# Kraitchman's equation for a linear molecule: the assumption of an unchanged structure

Replacing one atom of a linear molecule by a heavier isotope gives that atom's distance from the centre of mass:

$$z^2=\frac{I'-I}{\mu},\qquad \mu=\frac{M\,\Delta m}{M+\Delta m}.$$

Here $I$ and $I'$ are the moments of inertia of the parent and the substituted molecule, each about an axis through its own centre of mass and perpendicular to the molecular axis. $M$ is the total mass of the parent, $\Delta m$ is the added mass, and $z$ is measured along the molecular axis from the parent's centre of mass. The same equation holds for an on-axis atom of a rigid symmetric top, with $I$ the moment perpendicular to the symmetry axis.

This page follows one premise of the equation: both isotopologues have the same internuclear distances. Zero-point vibration breaks it. The correction is derived below and evaluated for a model of OCS.

## Where the assumption enters

Put the origin at the parent's centre of mass and add $\Delta m$ at position $z$ on the axis, **leaving every atom where it was**. The perpendicular moment about the old origin becomes $I+\Delta m\,z^2$. The centre of mass moves along the axis to $Z=\Delta m\,z/(M+\Delta m)$. The parallel-axis theorem then gives

$$I'=I+\Delta m\,z^2-(M+\Delta m)Z^2=I+\mu z^2 .$$

The step in bold is the assumption. It leaves the contributions of all unsubstituted atoms to the moment about the old origin unchanged.

In the Born–Oppenheimer approximation the potential energy does not depend on the nuclear masses, so the equilibrium distances satisfy the assumption. A ground-state rotational constant, however, yields an effective moment

$$I_0=\frac{\hbar^2}{2B_0}=I_e+\varepsilon ,$$

where $B_0$ is an energy, $I_e$ is the equilibrium moment and $\varepsilon$ is the vibrational contribution. The latter depends on the masses. Inserting $I_0$ and $I_0'$ into Kraitchman's equation defines the substitution coordinate $z_s$:

$$z_s^2=z_e^2+\frac{\Delta\varepsilon}{\mu},\qquad \Delta\varepsilon=\varepsilon'-\varepsilon .$$

For $|\Delta\varepsilon|\ll\mu z_e^2$, expanding the square root gives the first correction:

$$\boxed{\;|z_s|-|z_e|\simeq\frac{\Delta\varepsilon}{2\mu|z_e|}\;}$$

Two consequences follow.

- A part of $\varepsilon$ that is the same in both isotopologues cancels.
- A given $\Delta\varepsilon/\mu$ shifts the coordinate in inverse proportion to $|z_e|$. If $\Delta\varepsilon<-\mu z_e^2$, then $z_s^2$ is negative and there is no real coordinate.

## A model that supplies $\varepsilon$

Take the chain O–C–S with its atoms held on a straight line. The bonds $r_1$ (CO) and $r_2$ (CS) can stretch, and bending is frozen. The results therefore describe the stretching contribution in this model.

Number the masses $m_1,m_2,m_3$ for O, C, S. Positions relative to the centre of mass are linear in the bond lengths, so the moment of inertia is a quadratic form:

$$I(r)=r^{\mathsf T}Tr,\qquad
T=\frac1M\begin{pmatrix}m_1(m_2+m_3)&m_1m_3\\ m_1m_3&m_3(m_1+m_2)\end{pmatrix}.$$

The same matrix gives the stretching kinetic energy $\tfrac12\dot r^{\mathsf T}T\dot r$. Its inverse is

$$G=T^{-1}=\begin{pmatrix}1/m_1+1/m_2&-1/m_2\\-1/m_2&1/m_2+1/m_3\end{pmatrix}.$$

With $x=r-r_e$ and conjugate momenta $p$, the model Hamiltonian, acting on functions normalised with $dr_1\,dr_2$, is

$$H=\tfrac12p^{\mathsf T}Gp+\sum_{i=1}^2D_i\left(1-e^{-a_ix_i}\right)^2+\frac{\hbar^2J(J+1)}{2I(r)} .$$

Each bond has a Morse potential with force constant $k_i=2D_ia_i^2$. The coefficient of $J(J+1)$ in the ground-state energy, to first order in $J(J+1)$, is $B_0=\tfrac12\hbar^2\langle1/I\rangle$. Hence $I_0=1/\langle1/I\rangle$, with the average taken in the state $J=0$.

### Step 1: mean-square displacements

To leading order in $\hbar$, the variances $\sigma_{ij}=\langle x_ix_j\rangle$ are those of coupled harmonic oscillators. Let $F=\mathrm{diag}(k_1,k_2)$ and $y=F^{1/2}x$. The harmonic Hamiltonian becomes $\tfrac12p_y^{\mathsf T}Kp_y+\tfrac12y^{\mathsf T}y$ with $K=F^{1/2}GF^{1/2}$. The eigenvalues of $K$ are the squared angular frequencies $\omega^2$, and each mode has $\langle y^2\rangle=\hbar\omega/2$. Therefore

$$\sigma=\frac{\hbar}{2}F^{-1/2}K^{1/2}F^{-1/2}.$$

For a positive $2\times2$ matrix, the Cayley–Hamilton theorem gives $K^{1/2}=(K+s)/t$, with

$$s=\sqrt{\det K}=\sqrt{\frac{k_1k_2M}{m_1m_2m_3}},\qquad t=\sqrt{\operatorname{tr}K+2s}.$$

The elements are then

$$\sigma_{ii}=\frac{\hbar}{2t}\left(G_{ii}+\frac{s}{k_i}\right),\qquad \sigma_{12}=\frac{\hbar\,G_{12}}{2t}.$$

### Step 2: mean bond extensions

The mean force along each bond coordinate vanishes in a stationary state. Expanding the Morse potential gives

$$\frac{\partial V}{\partial x_i}=k_ix_i-\tfrac32k_ia_ix_i^2+\dots,$$

and so, to first order in $\hbar$,

$$\langle x_i\rangle=\tfrac32a_i\sigma_{ii}.$$

### Step 3: effective moment

Write $u=Tr_e$. The moment of the displaced chain is

$$I=I_e+2u^{\mathsf T}x+x^{\mathsf T}Tx .$$

Expand $1/I$ to second order in $x$, average, and invert. The result to first order in $\hbar$ is

$$\varepsilon=3\sum_ia_iu_i\sigma_{ii}+\operatorname{tr}(T\sigma)-\frac{4\,u^{\mathsf T}\sigma u}{I_e}.$$

The first term comes from the anharmonic lengthening of the bonds. The other two come from averaging the inverse moment over harmonic displacements.

A single bond with reduced mass $m$ provides a check. There $T=m$, $u=mr_e$ and $I_e=mr_e^2$, so $\varepsilon=3m\sigma(ar_e-1)$. The Morse ground-state wavefunction reproduces this when $\langle1/r^2\rangle$ is integrated numerically in the regime of small $a^2\sigma$.

## Size of the correction for O, C and S

The parent masses are 15.9949 amu for $^{16}$O, 12 amu for $^{12}$C and 31.9721 amu for $^{32}$S. The substituted masses are 17.9992 amu for $^{18}$O, 13.0034 amu for $^{13}$C and 33.9679 amu for $^{34}$S. The potential parameters are assumed values, the same for all isotopologues:

| Assumed parameter | CO bond | CS bond |
|---|---:|---:|
| $r_e$ / Å | 1.16 | 1.56 |
| $k$ / (eV Å$^{-2}$) | 100 | 50 |
| $a$ / Å$^{-1}$ | 2.3 | 1.9 |

For the parent these give $I_e=$ 83.0 amu Å$^2$ and $\varepsilon=$ 0.437 amu Å$^2$. Substituting one atom at a time gives:

| Atom replaced | $\lvert z_e\rvert$ / Å | $\Delta\varepsilon$ / (amu Å$^2$) | $\lvert z_s\rvert-\lvert z_e\rvert$ / Å | Relative shift / % |
|---|---:|---:|---:|---:|
| O | 1.68 | 0.0243 | 0.00372 | 0.221 |
| C | 0.522 | −0.00917 | −0.00890 | −1.70 |
| S | 1.04 | 0.00813 | 0.00203 | 0.195 |

These shifts belong to the model, since they rest on the assumed parameters. Carbon has the largest shift in magnitude, and its sign is opposite to that of the other two.

### Why carbon moves inward

Going from $^{12}$C to $^{13}$C lowers $\sigma_{11}$ by 1.97 % and $\sigma_{22}$ by 2.23 %. The weights change less: $u_1$ falls by 0.511 % and $u_2$ rises by 0.828 %. Both products $u_i\sigma_{ii}$ therefore decrease. The first term of $\varepsilon$ changes by −0.00924 amu Å$^2$, compared with the total change of −0.00917 amu Å$^2$, and so fixes the sign.

The small $|z_e|$ in the denominator then amplifies the effect. For carbon, $\Delta\varepsilon/(\mu z_e^2)=$ −0.0341. Keeping the square root unexpanded gives $|z_s|=$ 0.5134 Å, while the linear formula gives 0.5134 Å.

The full square root is compared with the linear formula as $|z_e|$ varies, with $\Delta\varepsilon/\mu$ held at the carbon value of −0.00929 Å$^2$. The two shifts nearly coincide at carbon's distance from the centre of mass. Closer to the centre both grow in magnitude, and the linear formula increasingly underestimates the inward shift.

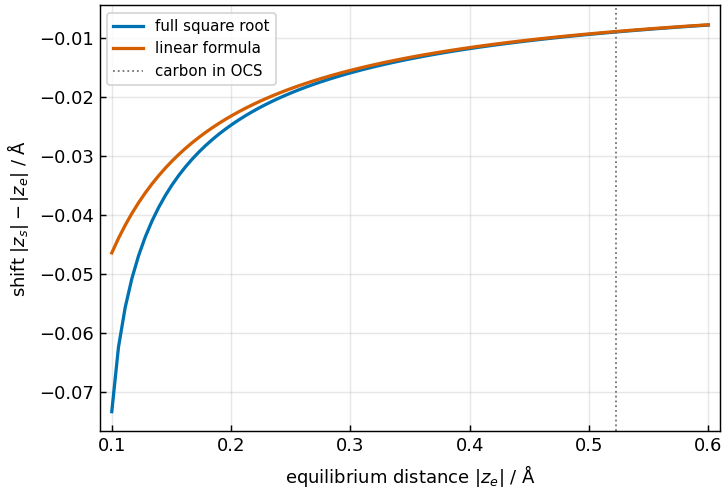

### Effect on the bond lengths

In this model O and C lie on the same side of the centre of mass, with S on the other. The substitution bond lengths are therefore

$$r_s(\mathrm{CO})=|z_{s,\mathrm O}|-|z_{s,\mathrm C}|,\qquad
r_s(\mathrm{CS})=|z_{s,\mathrm C}|+|z_{s,\mathrm S}|.$$

To first order they differ from the equilibrium values by 0.0126 Å for CO and −0.00687 Å for CS. The inward shift of carbon lengthens the first and shortens the second.

## A sum rule for the three errors

The individual shifts have different signs, but for $\Delta m\to0$ the mass-weighted sum of the shifts in $z^2$ is $\varepsilon/2$. Multiply all masses by a common factor $\lambda$ at fixed potential. Then $T$ scales as $\lambda$ and $\sigma$ as $\lambda^{-1/2}$, so every term of $\varepsilon$ scales as $\lambda^{1/2}$. Euler's theorem for homogeneous functions gives

$$\sum_im_i\frac{\partial\varepsilon}{\partial m_i}=\frac{\varepsilon}{2}.$$

For $\Delta m\to0$ we have $\mu\to\Delta m$, and hence $z_{s,i}^2-z_{e,i}^2\to\partial\varepsilon/\partial m_i$. The moment built from all three substitution coordinates becomes

$$I_s=\sum_im_iz_{s,i}^2\;\to\;I_e+\frac{\varepsilon}{2}=\frac{I_e+I_0}{2}.$$

In this limit, substitution removes half of the vibrational contribution from the total moment. With the finite isotope masses used above, $I_s-I_e=$ 0.223 amu Å$^2$, against $\varepsilon/2=$ 0.219 amu Å$^2$.